\section*{The Bloch--Siegert shift beyond second order}

\paragraph{Statement.}
Set $\hbar=1$, let $\omega_c,\omega_0,g>0$ and write $\Sigma=\omega_c+\omega_0$. The quantum Rabi Hamiltonian
\begin{equation}
H=\omega_c a^\dagger a+\frac{\omega_0}{2}\sigma_z+g\sigma_x(a+a^\dagger)
\end{equation}
conserves the parity $\Pi=-\sigma_z e^{i\pi a^\dagger a}$ for any $g$. In second order its counter-rotating part $g(\sigma_+a^\dagger+\sigma_-a)$ adds the level shifts
\begin{equation}\label{eq:bs}
H_{\rm BS}=\omega_{\rm BS}\left[\sigma_z\left(a^\dagger a+\tfrac12\right)-\tfrac12\right],\qquad \omega_{\rm BS}=\frac{g^2}{\Sigma},
\end{equation}
and puts $g^2/\Sigma^2$ virtual photons into the ground state. These two results assume that the expansion in $g$ may stop at $g^2$. Carried one term further, for $g\ll\omega_c$, the ground-state energy and photon number are
\begin{align}
E_0&=-\frac{\omega_0}{2}-\omega_{\rm BS}\left[1+\frac{g^2\omega_0}{\omega_c\Sigma^2}\right]+O(g^6),\label{eq:E}\\
\bar n&=\frac{g^2}{\Sigma^2}\left[1+\frac{g^2\omega_0(4\omega_c+\omega_0)}{\omega_c^2\Sigma^2}\right]+O(g^6).\label{eq:n}
\end{align}
On resonance, $\omega_0=\omega_c=\omega$, with $x=g/\omega$, the lowest excited doublet is split by
\begin{equation}\label{eq:split}
\Omega=2g\left[1-\frac{x^2}{8}+O(x^4)\right].
\end{equation}

\paragraph{Where the assumption enters.}
Conjugation by $\Pi$ reverses $a$ and $\sigma_x$ and preserves $\sigma_z$, so $[H,\Pi]=0$. With $\uparrow,\downarrow$ denoting $\sigma_z=\pm1$, the Hamiltonian separates into two tridiagonal chains,
\begin{align*}
\Pi=+1:&\quad |{\downarrow},0\rangle,\ |{\uparrow},1\rangle,\ |{\downarrow},2\rangle,\dots\\
\Pi=-1:&\quad |{\uparrow},0\rangle,\ |{\downarrow},1\rangle,\ |{\uparrow},2\rangle,\dots
\end{align*}
with matrix element $g\sqrt{n+1}$ between photon numbers $n$ and $n+1$. The counter-rotating links join $|{\downarrow},n\rangle$ to $|{\uparrow},n+1\rangle$. Taking the bare gap $\Sigma$ as their energy denominator shifts $|{\downarrow},n\rangle$ by $-(n+1)\omega_{\rm BS}$ and $|{\uparrow},n\rangle$ by $n\omega_{\rm BS}$, which is Eq.~\eqref{eq:bs}. This choice is the assumption: the full denominator also contains the displacement of the level itself and the coupling to the rest of the chain.

\paragraph{Proof for the ground state.}
Put $E_0=-\omega_0/2+\delta$. Eliminating the higher states of the even chain gives
\begin{equation}
\delta=-\cfrac{g^2}{\Sigma-\delta-\cfrac{2g^2}{2\omega_c-\delta-\dotsb}}.
\end{equation}
Since $\delta=-g^2/\Sigma+O(g^4)$, the main denominator is
\begin{equation}
\Sigma+\frac{g^2}{\Sigma}-\frac{g^2}{\omega_c}+O(g^4)=\Sigma\left[1-\frac{g^2\omega_0}{\omega_c\Sigma^2}\right]+O(g^4).
\end{equation}
Expanding its reciprocal yields Eq.~\eqref{eq:E}. For this nondegenerate level the Hellmann--Feynman theorem gives $\bar n=\partial E_0/\partial\omega_c$ at fixed $g$ and $\omega_0$, which is Eq.~\eqref{eq:n}.

\paragraph{Proof for the doublet.}
On resonance the diagonal of the odd chain, measured from $\omega/2$, is $0,0,2\omega,2\omega,\dots$ Write the energy as $\omega/2+\omega y$ with $y=O(x)$. The same elimination gives
\begin{equation}\label{eq:y}
y^2-x^2=-\frac{2x^2y}{2-y+O(x^2)}=-x^2y-\tfrac12x^2y^2+O(x^5).
\end{equation}
Matching powers of $x$ yields
\begin{equation}
y_\pm=\pm x-\frac{x^2}{2}\mp\frac{x^3}{8}+O(x^4).
\end{equation}
The two roots interchange under $x\to-x$, so $\Omega=\omega(y_+-y_-)$ is odd in $x$, and Eq.~\eqref{eq:split} follows.

Replacing the counter-rotating part of $H$ by $H_{\rm BS}$ reproduces Eq.~\eqref{eq:y} without the term $-x^2y^2/2$. The splitting is then $2g\sqrt{1+x^2/4}=2g[1+x^2/8+O(x^4)]$, whose cubic term has the wrong sign.

Replacing the counter-rotating part by $H_{\rm BS}$ thus moves the splitting the wrong way, as the plot of $\Omega/2g$ against $x$ on resonance shows. The result with $H_{\rm BS}$ rises above the second-order value $\Omega=2g$, while numerical diagonalisation of $H$ gives a splitting that falls below it. Equation~\eqref{eq:split} follows the numerical curve at small $x$ and underestimates the narrowing as the coupling grows.

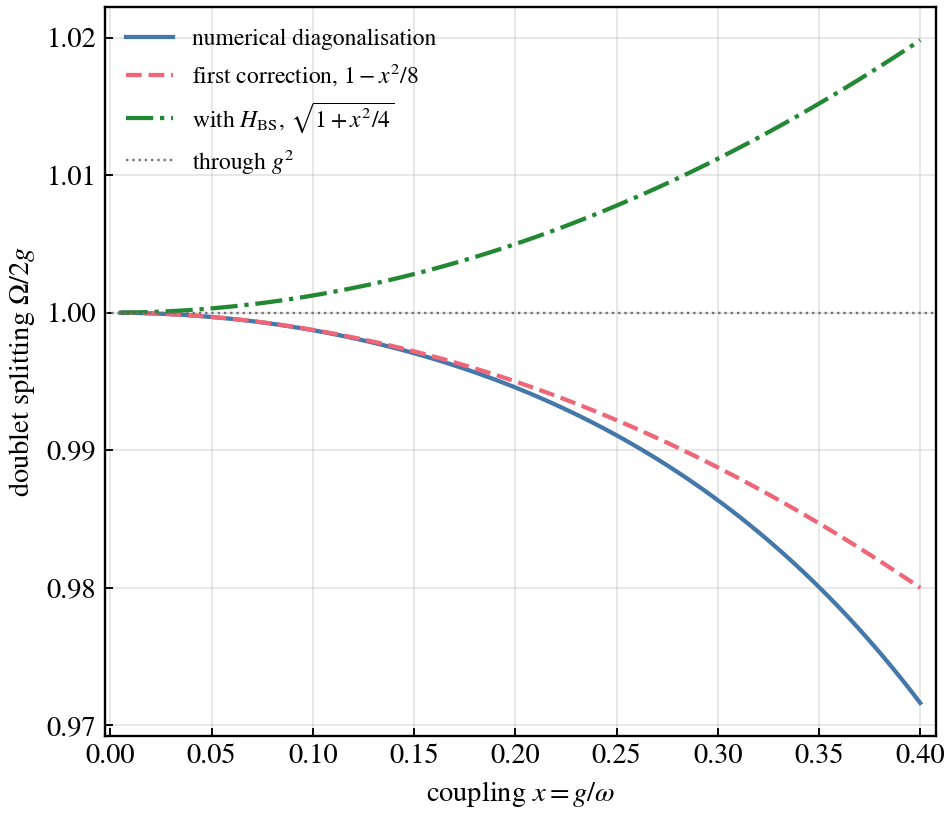

\paragraph{Size for a double-dot qubit.}
Model a GaAs double-dot charge qubit as two levels at zero bias, with tunnel splitting $\omega_0$ and charge imbalance $\sigma_x$, coupled resonantly to one mode of a SQUID-array resonator. Take $x$ = 0.11 and an assumed frequency $\omega/2\pi$ = 5 GHz. The table gives the model's values; the last column comes from diagonalising $H$ with up to 11 photons.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Through $g^2$ & With first correction & Numerical\\
\hline
$-\delta/2\pi$ (MHz) & 30.250 & 30.342 & 30.342\\
$10^3\,\bar n$ & 3.025 & 3.071 & 3.071\\
$\Omega/2\pi$ (MHz) & 1100.00 & 1098.34 & 1098.29\\
\hline
\end{tabular}
\end{center}

The first correction deepens the ground-state shift by the fraction $x^2/4$ = 0.30\% and narrows the doublet by $x^2/8$ = 0.15\%. The photon number changes most, rising by $5x^2/4$ = 1.5\%.